Oxide step between heavily and lightly doped silicon: a chain of problems

Conventions. The subscript h marks the heavily doped region, l the lightly doped one. The oxide thickness is x, and both regions start bare at t = 0. By "oxide step" I mean the thickness difference Δ = x_h − x_l. The height difference of the outer surface is a separate quantity, treated in Problem 7. All growth is one-dimensional, so each region is considered away from the boundary between them.

Problem 1. Which parameter carries the doping?

Water diffuses through an oxide of thickness x with diffusivity D and reacts at the silicon interface with a first-order rate constant k. The concentration at the outer oxide surface is held at its equilibrium value C*. The oxide takes up N water molecules per unit volume as it forms. Find the growth law in quasi-steady state, and find what distinguishes the two regions if they share D, C* and N.

Solution. Let C_i be the water concentration at the interface. In quasi-steady state the diffusion flux equals the reaction flux:

F = D(C* − C_i)/x = k C_i.

The second equality gives C_i = F/k. I put this into the first and collect F:

F (1/k + x/D) = C*, so F = C*/(1/k + x/D).

The oxide thickens at the rate F/N. Multiplying numerator and denominator by 2D gives

dx/dt = B/(2x + A), with A = 2D/k and B = 2DC*/N.

The rate constant k appears in A and is absent from B. Two regions with the same D, C* and N therefore share B. If the heavily doped interface reacts faster, k_h > k_l, then A_h < A_l. I take k_h and k_l as constant in time, which means that the effect of the dopant on the interface reaction does not change during the run.

Problem 2. Thickness from a bare surface

Solve the growth law for x(0) = 0 and constant A and B.

Solution. I separate the variables and integrate from the bare surface:

∫₀ˣ (2y + A) dy = Bt, so x² + Ax = Bt.

It is convenient to measure the exposure by τ = Bt, which has the dimension of an area. The positive root of the quadratic is

x = S − A/2, with S = √(A²/4 + τ).

Since 2x + A = 2S, the growth per unit exposure is dx/dτ = 1/(2S). At the same τ, the region with the smaller A has the smaller S and so the larger growth rate. Both regions start from zero, hence x_h > x_l for every τ > 0.

Problem 3. The ceiling of the step

Show that Δ rises monotonically with time, and find its limit.

Solution. I introduce the half-sum and the half-difference of the two parameters:

Σ = (A_l + A_h)/2, δ = (A_l − A_h)/2.

Both are positive, and Σ > δ. Subtracting the two thicknesses from Problem 2 gives

Δ = δ − (S_l − S_h).

The difference of the roots follows from the difference of their squares, in which τ cancels:

S_l² − S_h² = (A_l² − A_h²)/4 = Σδ.

Dividing by S_l + S_h, I get S_l − S_h = Σδ/(S_l + S_h). This suggests the dimensionless variable

q = Σ/(S_l + S_h),

and the step becomes

Δ = (1 − q) δ.

At τ = 0 the roots are A_l/2 and A_h/2, their sum is Σ, and q = 1. As τ grows, both roots grow without bound, so q falls strictly from 1 towards 0. The step therefore rises strictly from 0 towards

Δ_∞ = δ = (A_l − A_h)/2.

At any finite time q > 0, so this value is a least upper bound that is approached and not attained. In the quantities of Problem 1 it reads Δ_∞ = D(1/k_l − 1/k_h).

The variable q now has a direct meaning: it is the fraction of the ceiling that is still missing. Because each root exceeds √τ, I also have q < Σ/(2√τ), which bounds the shortfall:

Δ_∞ − Δ < Σδ/(2√τ).

Problem 4. The ratio runs the other way

Express both thicknesses through q and show that x_h/x_l falls from A_l/A_h to 1.

Solution. Problem 3 supplies the sum and the difference of the roots:

S_l + S_h = Σ/q, S_l − S_h = qδ.

Hence S_l = (Σ/q + qδ)/2 and S_h = (Σ/q − qδ)/2. I subtract A_l/2 = (Σ + δ)/2 from the first and A_h/2 = (Σ − δ)/2 from the second, then factor out 1 − q:

x_l = (1 − q)(Σ/q − δ)/2,
x_h = (1 − q)(Σ/q + δ)/2.

Their difference is (1 − q)δ, as it must be. Their ratio is

r = x_h/x_l = (Σ + qδ)/(Σ − qδ).

Its derivative with respect to q is

dr/dq = 2Σδ/(Σ − qδ)² > 0.

Since q falls with time, r falls with time. As t → 0, q → 1 and

r → (Σ + δ)/(Σ − δ) = A_l/A_h.

As t → ∞, q → 0 and r → 1. So the step grows while the ratio shrinks. The two statements agree: a bounded difference is divided by a thickness x_l that grows without bound.

Problem 5. How far can the initial rates be trusted?

For a thin oxide I am tempted to use x = τ/A in each region. Show that this overestimates the step at every τ > 0, and find where the estimate reaches the ceiling.

Solution. The slope of the step is

dΔ/dτ = 1/(2S_h) − 1/(2S_l).

At τ = 0 it equals 1/A_h − 1/A_l, which is the slope of the initial-rate estimate

Δ_lin = τ(1/A_h − 1/A_l).

Since dS/dτ = 1/(2S), the second derivative is

d²Δ/dτ² = 1/(4S_l³) − 1/(4S_h³) < 0,

because S_l > S_h. The curve Δ(τ) is concave and lies below its tangent at the origin. Thus Δ < Δ_lin for τ > 0.

The estimate reaches the ceiling when

τ (A_l − A_h)/(A_l A_h) = (A_l − A_h)/2, so τ_c = A_l A_h/2.

Beyond τ_c the estimate predicts a step that the model cannot produce at any time. Together with Problem 3, I now have two upper bounds, Δ_lin and Δ_∞. The first is the tighter one below τ_c, the second above it.

Problem 6. Time for a requested step, and the role of pressure

(a) Find the time at which the step reaches a requested value Δ below the ceiling. (b) Let C* be proportional to the steam pressure p, with D, k and N independent of p. What does pressure change?

Solution. (a) The request fixes q = 1 − Δ/δ. From Problem 2, τ = S_l² − A_l²/4. With the root from Problem 4,

4τ = (Σ/q + qδ)² − (Σ + δ)².

The cross terms are 2Σδ in both squares and cancel. What remains is

4τ = Σ²(1/q² − 1) − δ²(1 − q²) = (1 − q²)(Σ²/q² − δ²).

The required time is therefore

t = (1 − q²)(Σ²/q² − δ²)/(4B).

For a request close to the ceiling, q → 0 and the time grows as Σ²/(4Bq²). In this limit, halving the missing fraction costs four times the time.

(b) From Problem 1, B = 2DC*/N is proportional to p, while A = 2D/k does not contain C*. Pressure therefore leaves Δ_∞ unchanged. Both thicknesses depend on time through τ = Bt alone, so raising the pressure by a factor s produces the same pair of thicknesses in a time shorter by the factor s.

At a fixed time the higher pressure means a larger τ. By Problems 3 and 4 the step is then larger and the ratio smaller. A statement that pressure "reduces the doping effect" would thus be true of the ratio and false of the difference.

Problem 7. Where does the step sit?

The silicon surface is flat before oxidation. An oxide of thickness x consumes a silicon layer of thickness fx, with 0 < f < 1. Divide the oxide step between the outer surface and the buried interface.

Solution. I count height upwards from the original silicon surface. The interface lies at −fx. The outer oxide surface lies one oxide thickness above it, at (1 − f)x. Taking the heavily doped region minus the lightly doped one:

outer surface: (1 − f)Δ, higher on the heavily doped side;
interface: −fΔ, lower on the heavily doped side.

The magnitudes add up to Δ. Conservation of silicon atoms sets f: each formula unit of SiO₂ holds one silicon atom, so f = n_ox/n_Si, where n_ox is the number of formula units per volume of oxide and n_Si the number of atoms per volume of silicon. Since f is constant, both parts rise monotonically, and their ceilings are (1 − f)Δ_∞ and fΔ_∞.

Problem 8. A heavily phosphorus-doped region in high-pressure steam

A silicon wafer with a heavily phosphorus-doped region beside a lightly doped one is oxidized at 800 °C in steam at 10 atm. Find the ceiling of the step, follow step and ratio through the run, and find the time for a step of 400 nm.

Model parameters. I assume A_l = 3000 nm, A_h = 600 nm and, at 1 atm, B = 20 nm²/s. These assumed values stand for the stated temperature, and the results below belong to this model. The phosphorus enters through the smaller A_h. The premises of Problems 1 and 6 are kept: equal B, constant A in each region, bare surfaces at the start, and B proportional to pressure.

Solution. The scaled parabolic constant is B = 200 nm²/s. The half-sum is Σ = 1800 nm, and the ceiling is

Δ_∞ = (A_l − A_h)/2 = 1200 nm.

The ratio starts from A_l/A_h = 5. The thickness formula of Problem 2 gives, for three oxidation times:

t = 600 s: x_l = 39.5 nm, x_h = 158 nm, Δ = 119 nm, r = 4.01
t = 3600 s: x_l = 223 nm, x_h = 600 nm, Δ = 377 nm, r = 2.69
t = 21600 s: x_l = 1060 nm, x_h = 1800 nm, Δ = 737 nm, r = 1.69

Down the list the step grows and the ratio falls. At the last time the step has reached a fraction 0.614 of its ceiling.

The initial-rate estimate of Problem 5 would give a step of 960 nm at t = 3600 s, against 377 nm from the full law. It meets the ceiling at t = A_l A_h/(2B) = 4500 s.

The step falls proportionally furthest below the smaller of its two upper bounds at the time where these bounds meet. Both the step from the full law and that smaller bound are plotted against time on logarithmic axes, with A_l = 3000 nm, A_h = 600 nm and B = 200 nm²/s held fixed. Well before the meeting point the step follows the initial-rate estimate, and well after it the step approaches the ceiling from below.

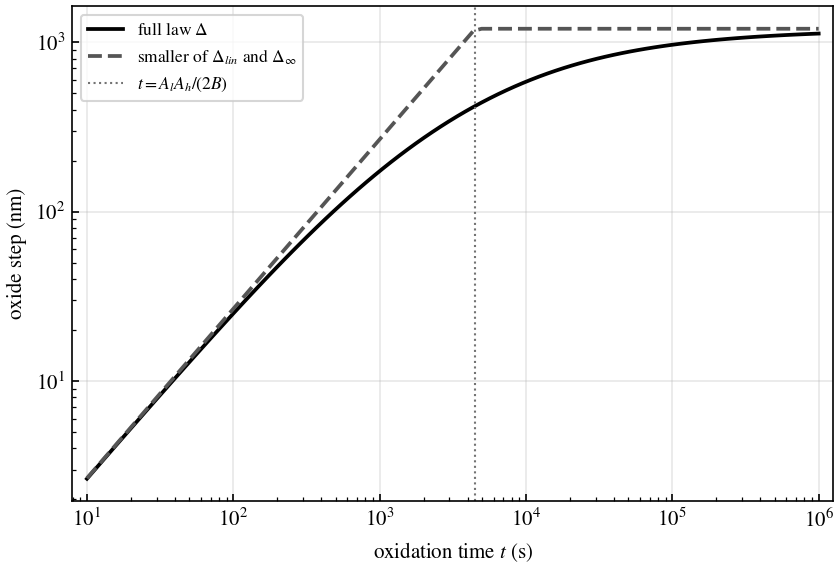

For the requested step of 400 nm I need q = 1 − Δ/Δ_∞ = 0.667. Problem 6 then gives

t = 4060 s.

At that moment the oxides measure x_l = 250 nm and x_h = 650 nm, with a ratio of 2.60. At 1 atm the same pair of thicknesses would take 40625 s.

To see what the ceiling costs, I ask for a fraction 0.9 of it. The time becomes 3.99 × 10⁵ s, which is 98.3 times the time for the requested step, and the lightly doped region then carries 7560 nm of oxide. The last part of the step is bought with a thick oxide everywhere.

Pressure at fixed time. After 3600 s at 1 atm the step is 78.7 nm and the ratio 4.30. After the same time at 10 atm they are 377 nm and 2.69. The higher pressure has enlarged the difference and reduced the ratio, while the ceiling has stayed at 1200 nm.

Position of the step. With an assumed consumption fraction f = 0.45, the requested step of 400 nm divides into 220 nm at the outer surface and 180 nm at the interface. The corresponding ceilings are 660 nm and 540 nm.

Result. For equal B, constant A_h < A_l and no initial oxide, the oxide step rises monotonically towards (A_l − A_h)/2 without attaining it, while the thickness ratio falls monotonically from A_l/A_h towards 1. With A independent of pressure and B proportional to it, high-pressure steam shortens the time to any given step and leaves the ceiling where it was.